PARTICLE BALANCE FIXES THE ELECTRON TEMPERATURE

Claim. In a steady electropositive discharge of uniform density in a cylinder of radius R and length l,

  K_iz(T_e)/u_B(T_e) = 1/(n_g d_eff),
  d_eff = R l/[2(R h_l + l h_R)].

The gas and the product n_g d_eff set T_e. The absorbed power sets the density.

Conventions
T_e is an energy (Boltzmann constant times electron temperature). The gas temperature T_g is in kelvin. ln is the natural logarithm, exp(1) is Euler's number. n is the bulk plasma density, n_g the density of H₂ molecules, K_iz the rate coefficient for ionisation of H₂, M the mass of the ion that reaches the wall.

Premises
P1. Positive ions and electrons have the same density n, uniform in the bulk. Negative ions are left out.
P2. Electrons are Maxwellian with one T_e throughout. They do all the ionising; there is no separate group of fast electrons.
P3. The neutral gas is H₂ of uniform density n_g = p/(k_B T_g), with p and T_g held fixed.
P4. Ions are lost at the wall alone, with no recombination in the volume.
P5. Each H₂⁺ turns into H₃⁺ before it reaches the wall, so fast that the H₂⁺ density can be set to zero.
P6. Sheaths are thin compared with R and l, collisionless and free of ionisation. Ions are cold and enter them at the Bohm speed u_B = √(T_e/M).
P7. The ion flux, averaged over a surface, is h_l n u_B on each end face and h_R n u_B on the side wall. The factors h_l and h_R depend on neither n nor T_e.

Multicusp wall: let ions reach a fraction f of the side wall, with flux h_s n u_B there, and none reach the rest. The average over the side wall then gives h_R = f h_s.

Step 1. Production
Two reactions make the main ion:

  e + H₂ → H₂⁺ + 2e
  H₂⁺ + H₂ → H₃⁺ + H

The first adds one ion and one electron. The second changes the kind of ion, not the number of ions. Ions are therefore produced at the rate K_iz n_g n per volume. With uniform densities and V = πR²l, the total is

  production = K_iz n_g n V.

So K_iz belongs to H₂, while M in u_B is the mass of H₃⁺.

Step 2. Loss
Two end faces have total area 2πR², the side wall has area 2πRl. By P7,

  loss = n u_B (2πR² h_l + 2πR l h_R) = n u_B A_eff,
  A_eff = 2πR(R h_l + l h_R).

Step 3. Balance
The number of ions nV changes at the rate production minus loss. Divide by V and put d_eff = V/A_eff:

  dn/dt = n [K_iz n_g − u_B/d_eff],
  d_eff = πR²l/[2πR(R h_l + l h_R)] = R l/[2(R h_l + l h_R)].

Check the limits: l → ∞ gives d_eff = R/(2h_R), side loss alone. R → ∞ gives d_eff = l/(2h_l), end loss alone.

In steady state dn/dt = 0. A burning discharge has n > 0, so the bracket vanishes:

  K_iz(T_e)/u_B(T_e) = 1/(n_g d_eff).  (A)

The density has cancelled because production and loss are both proportional to n.

Step 4. Where the power goes
Let ε be the energy lost per ion that reaches the wall, and let it depend on T_e and the gas, not on n. The absorbed power P then obeys

  P = n u_B A_eff ε(T_e), so n = P/[u_B A_eff ε(T_e)].

Equation (A) contains no P. At fixed n_g and d_eff a change of P leaves its solution T_e in place, and n rises in proportion to P.

Step 5. Arrhenius rate
Take K_iz = K0 exp(−E_iz/T_e) with constant K0 and E_iz, used for T_e < 2E_iz. Equation (A) becomes

  K0 n_g d_eff exp(−E_iz/T_e) = u_B(T_e).

Take logarithms and solve for the T_e in the exponent:

  T_e = E_iz/ln[K0 n_g d_eff/u_B(T_e)].  (B)

This is still implicit, since u_B contains T_e. To separate the unknown, define

  x = E_iz/T_e, u_E = √(E_iz/M), Λ = K0 n_g d_eff/u_E.

Then u_B = u_E/√x, and the balance reads

  √x exp(−x) = 1/Λ.  (C)

Step 6. One solution
Differentiate the left side of (C):

  d/dx [√x exp(−x)] = exp(−x)(1 − 2x)/(2√x).

The function rises up to x = 1/2 and falls beyond it, towards zero. Its maximum is 1/√(2 exp(1)). The range T_e < 2E_iz is x > 1/2, the falling branch. Hence (C) has exactly one solution there if Λ > √(2 exp(1)), and none otherwise.

Step 7. Solving by iteration
The logarithm of (C) gives x = ln Λ + (1/2) ln x. Iterate:

  x₀ = ln Λ, x_(k+1) = ln Λ + (1/2) ln x_k.

Let Λ ≥ exp(1). Then x₀ ≥ 1, and the right side maps the range x ≥ 1 into itself. Its slope 1/(2x) is at most 1/2 there. By the contraction theorem the iteration converges to a solution with x ≥ 1, which is the one of Step 6. Each step at least halves the distance to it.

In terms of (B), each step inserts the latest T_e into u_B and computes a new T_e. The start x₀ corresponds to u_B = u_E, that is, to T_e = E_iz inside the logarithm.

Step 8. Dependence on n_g d_eff
From ln Λ = x − (1/2) ln x follows d(ln Λ)/dx = 1 − 1/(2x). Since T_e = E_iz/x, d(ln T_e)/dx = −1/x. Divide:

  d(ln T_e)/d(ln n_g d_eff) = −2/(2x − 1) = −2T_e/(2E_iz − T_e).  (D)

For x > 1/2 this is negative: a larger product n_g d_eff lowers T_e.

Numerical illustration: H₂ multicusp source
Conditions: p = 0.5 Pa, R = 10 cm, l = 20 cm. The wall ion is H₃⁺ with M = 3.02 amu.

Assumed model parameters:
  gas temperature T_g = 500 K
  end-face factor h_l = 0.4
  factor on the open part of the side wall h_s = 0.4
  open fraction f = 0.2
  Arrhenius energy E_iz = 15 eV
  Arrhenius prefactor K0 = 2 × 10⁻¹⁴ m³/s

Gas density:
  n_g = p/(k_B T_g) = 7.24 × 10¹⁹ m⁻³

Effective length:
  h_R = f h_s = 0.080
  d_eff = R l/[2(R h_l + l h_R)] = 17.9 cm
  n_g d_eff = 1.29 × 10¹⁹ m⁻²

Scaled parameter:
  u_E = √(E_iz/M) = 2.19 × 10⁴ m/s
  Λ = K0 n_g d_eff/u_E = 11.8

This Λ exceeds exp(1), so Step 7 applies. The iteration gives
  x₀ = 2.47, T_e = 6.07 eV
  x₁ = 2.92, T_e = 5.13 eV
  x₂ = 3.01, T_e = 4.99 eV
  x₆ = 3.02, T_e = 4.96 eV

A direct numerical solution of (A) gives T_e = 4.96 eV.

Check of the balance at this T_e:
  u_B = 1.26 × 10⁴ m/s
  K_iz = 9.74 × 10⁻¹⁶ m³/s
  ionisation frequency K_iz n_g = 7.05 × 10⁴ s⁻¹
  loss frequency u_B/d_eff = 7.05 × 10⁴ s⁻¹

The two frequencies agree, as steady state requires. By (D), raising p by 1 % at fixed T_g and d_eff lowers T_e by 0.40 % to first order.

Compared with a fully open side wall (f = 1), the multicusp wall (f = 0.2) gives a lower T_e at every pressure shown. The curves are solutions of (A) against p, with R, l, M, T_g, h_l, h_s, E_iz and K0 held at the values above. Both fall as p rises, and the gap between them narrows.

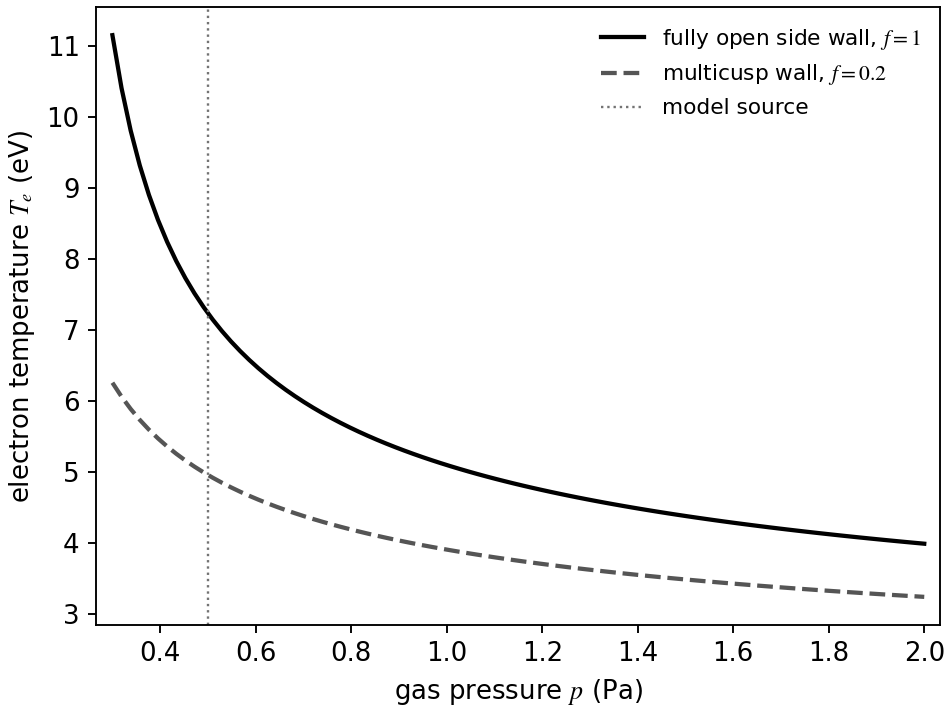

Result: the model source runs at T_e = 4.96 eV, whatever power it absorbs under the stated premises.